\section*{Entropy production seen through a partition of states}

I want to compare two numbers: the entropy production rate $\sigma$ of a Markov jump process, and the rate $\sigma_{\rm cg}$ that I would assign to it if I could see groups of states but not the states themselves. I show that $\sigma\ge\sigma_{\rm cg}$, write the difference as two non-negative terms, and find when both vanish. Then I work out two coupled charge traps, one of them hidden.

\subsection*{1. Premises and conventions}

The microstates $i$ form a finite set, with probabilities $p_i(t)>0$. A jump from $j$ to $i$ can run through several channels $\nu$, for instance different electrodes. Its rate is $w^\nu_{ij}$: the first index is the final state, the second the initial one. I assume that each jump is reversible in its own channel, so that $w^\nu_{ij}>0$ if and only if $w^\nu_{ji}>0$. Sums run over links with non-zero rates. With the one-way flux
\begin{equation}
\phi^\nu_{ij}=w^\nu_{ij}\,p_j ,
\label{flux}
\end{equation}
the master equation reads
\begin{equation}
\dot p_i=\sum_{j\ne i}\sum_\nu\left(\phi^\nu_{ij}-\phi^\nu_{ji}\right).
\label{master}
\end{equation}

The microstates carry no internal entropy, and the reservoirs stay in equilibrium. Local detailed balance then says that a jump $j\to i$ through $\nu$ raises the entropy of the reservoirs by $k_B\ln(w^\nu_{ij}/w^\nu_{ji})$.

\subsection*{2. Entropy production of the microstates}

The system entropy is $S=-k_B\sum_i p_i\ln p_i$. Since $\sum_i\dot p_i=0$, its derivative is $-k_B\sum_i\dot p_i\ln p_i$. I insert \eqref{master} and swap the names $i$ and $j$ in the second term:
\begin{equation}
\dot S=-k_B\sum_{i\ne j,\nu}\left(\phi^\nu_{ij}-\phi^\nu_{ji}\right)\ln p_i
=k_B\sum_{i\ne j,\nu}\phi^\nu_{ij}\ln\frac{p_j}{p_i}.
\label{sdot}
\end{equation}
The reservoirs gain entropy at the rate
\begin{equation}
\dot S_{\rm r}=k_B\sum_{i\ne j,\nu}\phi^\nu_{ij}\ln\frac{w^\nu_{ij}}{w^\nu_{ji}}.
\label{sres}
\end{equation}
Adding the two, the logarithms combine into a ratio of fluxes:
\begin{equation}
\sigma=\dot S+\dot S_{\rm r}
=k_B\sum_{i\ne j,\nu}\phi^\nu_{ij}\ln\frac{\phi^\nu_{ij}}{\phi^\nu_{ji}}.
\label{sigma}
\end{equation}
The sum runs over ordered pairs, so each link appears twice, once per direction. The two entries of a link add up to $(x-y)\ln(x/y)$ with $x=\phi^\nu_{ij}$ and $y=\phi^\nu_{ji}$. Both factors have the same sign, hence each link contributes a non-negative amount.

\subsection*{3. What the coarse observer computes}

I now partition the microstates into mesostates $a,b,\dots$ and define
\begin{equation}
P_a=\sum_{i\in a}p_i,\qquad P(i|a)=\frac{p_i}{P_a}.
\label{meso}
\end{equation}
The observer sees the mesostate and the channel of each jump between mesostates. The effective rate from $b$ to $a\ne b$ is the microscopic rate averaged over the hidden initial state and summed over the hidden final state:
\begin{equation}
W^\nu_{ab}=\sum_{i\in a}\sum_{j\in b}w^\nu_{ij}\,P(j|b).
\label{W}
\end{equation}
Multiplying by $P_b$ gives the mesoscopic flux
\begin{equation}
\Phi^\nu_{ab}=W^\nu_{ab}P_b=\sum_{i\in a}\sum_{j\in b}\phi^\nu_{ij}.
\label{Phi}
\end{equation}
If I sum \eqref{master} over $i\in a$, the links inside $a$ cancel in pairs, and what remains is
\begin{equation}
\dot P_a=\sum_{b\ne a}\sum_\nu\left(\Phi^\nu_{ab}-\Phi^\nu_{ba}\right).
\label{mesomaster}
\end{equation}
This has the form of a master equation, with rates that may depend on time through $P(j|b)$. I do not need the observed process to be Markovian: everything below uses fluxes at one instant. The apparent entropy production is \eqref{sigma} written with the mesoscopic fluxes,
\begin{equation}
\sigma_{\rm cg}=k_B\sum_{a\ne b,\nu}\Phi^\nu_{ab}\ln\frac{\Phi^\nu_{ab}}{\Phi^\nu_{ba}}.
\label{sigmacg}
\end{equation}

\subsection*{4. The difference}

Each link lies either inside a mesostate or between two of them. The inside links give
\begin{equation}
\sigma_{\rm in}=k_B\sum_a\sum_{\substack{i,j\in a\\ i\ne j}}\sum_\nu
\phi^\nu_{ij}\ln\frac{\phi^\nu_{ij}}{\phi^\nu_{ji}}\ \ge 0,
\label{intra}
\end{equation}
by the pairing argument of section 2.

For the rest, I fix $a\ne b$ and a channel $\nu$ that connects them. Given that a jump $b\to a$ through $\nu$ was seen, the probability that it used the link $j\to i$ is
\begin{equation}
\pi_{ij}=\frac{\phi^\nu_{ij}}{\Phi^\nu_{ab}},\qquad
\tilde\pi_{ij}=\frac{\phi^\nu_{ji}}{\Phi^\nu_{ba}},
\label{pi}
\end{equation}
where $\tilde\pi_{ij}$ is the probability that a seen jump $a\to b$ used the same link backwards. Both distributions are normalized over the links $i\in a$, $j\in b$, and by reversibility they have the same support. Substituting $\phi^\nu_{ij}=\Phi^\nu_{ab}\pi_{ij}$ and $\phi^\nu_{ji}=\Phi^\nu_{ba}\tilde\pi_{ij}$, I get
\begin{equation}
\sum_{i\in a,\,j\in b}\phi^\nu_{ij}\ln\frac{\phi^\nu_{ij}}{\phi^\nu_{ji}}
=\Phi^\nu_{ab}\ln\frac{\Phi^\nu_{ab}}{\Phi^\nu_{ba}}
+\Phi^\nu_{ab}D^\nu_{ab},
\qquad
D^\nu_{ab}=\sum_{i\in a,\,j\in b}\pi_{ij}\ln\frac{\pi_{ij}}{\tilde\pi_{ij}}.
\label{split}
\end{equation}
The first term on the right used $\sum\pi_{ij}=1$. The second contains a relative entropy. Its sign follows from $\ln u\le u-1$ with $u=\tilde\pi_{ij}/\pi_{ij}$:
\begin{equation}
-D^\nu_{ab}=\sum\pi_{ij}\ln\frac{\tilde\pi_{ij}}{\pi_{ij}}
\le\sum\left(\tilde\pi_{ij}-\pi_{ij}\right)=0 .
\label{gibbs}
\end{equation}
Dropping $D^\nu_{ab}\ge0$ from \eqref{split} gives the log-sum inequality. Keeping it and summing over all $a\ne b$ and $\nu$, I find
\begin{equation}
\boxed{\;\sigma-\sigma_{\rm cg}=\sigma_{\rm in}
+k_B\sum_{a\ne b,\nu}\Phi^\nu_{ab}D^\nu_{ab}\ \ge 0\;}
\label{main}
\end{equation}
The first term is dissipation on links that the observer never sees. The second measures how well the hidden link would tell a forward jump from a backward one, beyond what the visible fluxes tell.

\subsection*{5. When nothing is lost}

Both terms in \eqref{main} are non-negative, so equality requires both to vanish. The function $(x-y)\ln(x/y)$ is zero when $x=y$ and positive otherwise. In \eqref{gibbs}, $\ln u=u-1$ holds at $u=1$ and nowhere else. Therefore $\sigma=\sigma_{\rm cg}$ if and only if
\begin{equation}
\phi^\nu_{ij}=\phi^\nu_{ji}\ \text{ inside each mesostate},\qquad
\frac{\phi^\nu_{ij}}{\phi^\nu_{ji}}=\frac{\Phi^\nu_{ab}}{\Phi^\nu_{ba}}\ \text{ on each link between } a \text{ and } b .
\label{equality}
\end{equation}

To see what this asks of the physics, I take one temperature $T$, set $\beta=1/k_BT$, and write local detailed balance as
\begin{equation}
\frac{w^\nu_{ij}}{w^\nu_{ji}}=e^{-\beta(E_i-E_j-f^\nu_{ij})},\qquad f^\nu_{ji}=-f^\nu_{ij},
\label{ldb}
\end{equation}
where $f^\nu_{ij}$ is the work done by the drive in the jump $j\to i$. I make three assumptions.
\begin{enumerate}
\item Links inside a mesostate are not driven: $f^\nu_{ij}=0$ there.
\item Hidden states are conditionally equilibrated: $P(i|a)=e^{-\beta(E_i-F_a)}$, with $e^{-\beta F_a}=\sum_{i\in a}e^{-\beta E_i}$.
\item All links lumped into one observed jump receive the same work: $f^\nu_{ij}=f^\nu_{ab}$ for all $i\in a$, $j\in b$.
\end{enumerate}
Assumptions 1 and 2 give $\phi^\nu_{ij}=\phi^\nu_{ji}$ on the inside links. Between mesostates, \eqref{ldb} and assumption 2 give
\begin{equation}
\frac{\phi^\nu_{ij}}{\phi^\nu_{ji}}
=e^{-\beta(E_i-E_j-f^\nu_{ij})}\,
\frac{e^{-\beta(E_j-F_b)}P_b}{e^{-\beta(E_i-F_a)}P_a}
=e^{\beta(f^\nu_{ij}+F_b-F_a)}\,\frac{P_b}{P_a}.
\label{uniform}
\end{equation}
The microscopic energies have dropped out. By assumption 3 the right side is the same for every lumped link, so both parts of \eqref{equality} hold. Assumption 3 cannot be left out: if $f^\nu_{ij}$ differs between two lumped links, \eqref{uniform} differs too, and $D^\nu_{ab}>0$.

\subsection*{6. Two coupled oxide traps, one of them hidden}

My model system is a gate oxide with two charge traps, X and Y, each holding $x,y\in\{0,1\}$ extra electrons. They repel each other with energy $U$ when both are filled. X exchanges electrons with the channel (S) and the gate (G); Y exchanges electrons with the channel. I observe $x$ and the electrode used in each jump of X. Trap Y is unobserved, so the mesostates are $x=0$ and $x=1$.

I measure energies from the chemical potential of the channel. The gate, at voltage $V>0$ relative to the channel, has chemical potential $-eV$, with $e>0$ the elementary charge. The trap levels are placed at
\begin{equation}
\varepsilon_X=-\tfrac12(eV+U),\qquad \varepsilon_Y=-\tfrac12U .
\label{levels}
\end{equation}
An electron enters a trap at a prefactor times the Fermi function of the electrode and leaves at the same prefactor times one minus that function. This satisfies local detailed balance. In units of a rate $\Gamma$, the prefactor for X is $\kappa$ for S at $y=0$ and for G at $y=1$, and 1 for S at $y=1$ and for G at $y=0$. For Y it is $r$. With $v=eV/k_BT$ and $u=U/k_BT$, the Fermi functions can all be written with
\begin{equation}
a=\frac1{1+e^{-(v+u)/2}},\qquad b=\frac1{1+e^{-(v-u)/2}},\qquad g=\frac1{1+e^{-u/2}} .
\label{fermi}
\end{equation}
(From here on, $a$ and $b$ are these numbers.) The rates are:

\begin{center}
\begin{tabular}{lcc}
jump & in & out\\ \hline
X, S, $y=0$ & $\kappa a$ & $\kappa(1-a)$\\
X, G, $y=0$ & $1-b$ & $b$\\
X, S, $y=1$ & $b$ & $1-b$\\
X, G, $y=1$ & $\kappa(1-a)$ & $\kappa a$\\
Y, $x=0$ & $rg$ & $r(1-g)$\\
Y, $x=1$ & $r(1-g)$ & $rg$
\end{tabular}
\end{center}

\paragraph{Stationary state.} Let $A=\kappa a+1-b$ and $B=\kappa(1-a)+b$, so that $A+B=1+\kappa$. X fills at total rate $A$ and empties at $B$ when $y=0$; the two are interchanged when $y=1$. The table is unchanged if filled and empty are swapped on both traps together with S and G. The stationary state is unique because all four states are connected, so it shares this symmetry: $p_{00}=p_{11}=m$ and $p_{01}=p_{10}=n$, written as $p_{xy}$, with $m+n=\tfrac12$. Balance at the state $00$ reads $m(A+rg)=n\,[B+r(1-g)]$, hence
\begin{equation}
m=\frac{B+r(1-g)}{2(1+\kappa+r)},\qquad n=\frac{A+rg}{2(1+\kappa+r)} .
\label{mn}
\end{equation}

\paragraph{Apparent rate.} The fluxes into and out of X through the channel are
\begin{equation}
\Phi_+=\kappa a\,m+b\,n,\qquad \Phi_-=\kappa(1-a)\,n+(1-b)\,m .
\label{phipm}
\end{equation}
Through the gate the flux in is $\Phi_-$ and the flux out is $\Phi_+$. With $J=\Phi_+-\Phi_-$, the two electrodes contribute equally to \eqref{sigmacg}:
\begin{equation}
\sigma_{\rm cg}=2k_B\Gamma J\ln\frac{\Phi_+}{\Phi_-}.
\label{cgmodel}
\end{equation}

\paragraph{Full rate.} In the stationary state $\dot S=0$, so $\sigma$ equals \eqref{sres}. The trap energies in the log-ratios sum to the rate of change of the mean energy, which is zero. What remains is the work $eV$ for each electron carried from channel to gate:
\begin{equation}
\sigma=k_B\Gamma\,vJ .
\label{fullmodel}
\end{equation}

\paragraph{The two lost parts.} The jumps of Y at $x=0$ and at $x=1$ contribute equally, so
\begin{equation}
\sigma_{\rm in}=2k_B\Gamma\,r\left[gm-(1-g)n\right]\ln\frac{gm}{(1-g)n}.
\label{inmodel}
\end{equation}
For the relative entropies, let $q_+=\kappa a m/\Phi_+$ and $q_-=\kappa(1-a)n/\Phi_-$ be the probabilities that $y=0$ during an observed jump into and out of X through S. With $D(q\|q')=q\ln\frac{q}{q'}+(1-q)\ln\frac{1-q}{1-q'}$ and an equal share from G,
\begin{equation}
\sigma_{\rm rel}=2k_B\Gamma\left[\Phi_+D(q_+\|q_-)+\Phi_-D(q_-\|q_+)\right].
\label{relmodel}
\end{equation}

\paragraph{Fast hidden trap.} For $r\to\infty$, \eqref{mn} gives $m\to(1-g)/2$ and $n\to g/2$, which is conditional equilibrium of Y. The net flow of Y in \eqref{inmodel},
\begin{equation}
r\left[gm-(1-g)n\right]=\frac{r\,[gB-(1-g)A]}{2(1+\kappa+r)},
\label{flow}
\end{equation}
stays finite while the logarithm goes to zero, so $\sigma_{\rm in}\to0$. On the two S links,
\begin{equation}
\frac{am}{(1-a)n}\to e^{(v+u)/2}e^{-u/2}=e^{v/2},\qquad
\frac{bn}{(1-b)m}\to e^{(v-u)/2}e^{u/2}=e^{v/2}.
\label{fast}
\end{equation}
The ratios agree, so $\sigma_{\rm rel}\to0$, $\Phi_+/\Phi_-\to e^{v/2}$, and \eqref{cgmodel} turns into \eqref{fullmodel}.

This recovery needs the electrode record. If I see $x$ alone, the fluxes in and out of X are both $\Phi_++\Phi_-$, and the apparent rate is zero for every $r$. Entry from the channel and entry from the gate differ in work by $eV$, so lumping them violates assumption 3.

\paragraph{Numbers.} I take $T=300$ K and $V=0.1$ V. The assumed model parameters are $U=60$ meV, $\kappa=0.2$ and $\Gamma=100$ s$^{-1}$, with three assumed speeds $r$ of the hidden trap. All rates below are divided by $k_B$ and given in s$^{-1}$.

\begin{center}
\begin{tabular}{cccccc}
$r$ & $\sigma$ & $\sigma_{\rm cg}$ & $\sigma_{\rm in}$ & $\sigma_{\rm rel}$ & $\sigma_{\rm cg}/\sigma$\\ \hline
1 & 65.2 & 41.5 & 15.7 & 7.89 & 0.637\\
10 & 88.1 & 80.9 & 6.92 & 0.359 & 0.917\\
100 & 93.1 & 92.2 & 0.884 & 0.00466 & 0.990
\end{tabular}
\end{center}

In each row $\sigma_{\rm cg}$, $\sigma_{\rm in}$ and $\sigma_{\rm rel}$ add up to $\sigma$, up to rounding. At $r=1$ the apparent rate $\sigma_{\rm cg}$ misses 36.3 percent of the model's entropy production; at $r=100$ it misses 0.954 percent.

The dissipation $\sigma_{\rm in}$ of the hidden trap peaks at an intermediate speed $r$ and falls off on both sides. The plot shows it with $\sigma$, $\sigma_{\rm cg}$ and $\sigma_{\rm rel}$ as functions of $r$, at fixed $T=300$ K, $V=0.1$ V, $U=60$ meV, $\kappa=0.2$ and $\Gamma=100$ s$^{-1}$. When Y is slow, the missing part of $\sigma$ is almost all $\sigma_{\rm rel}$; when Y is fast, both lost parts fade and $\sigma_{\rm cg}$ closes in on $\sigma$.

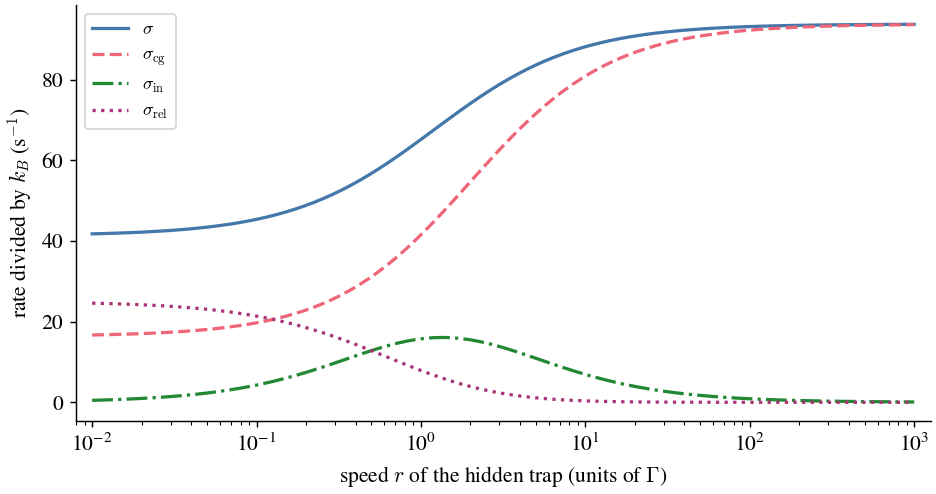

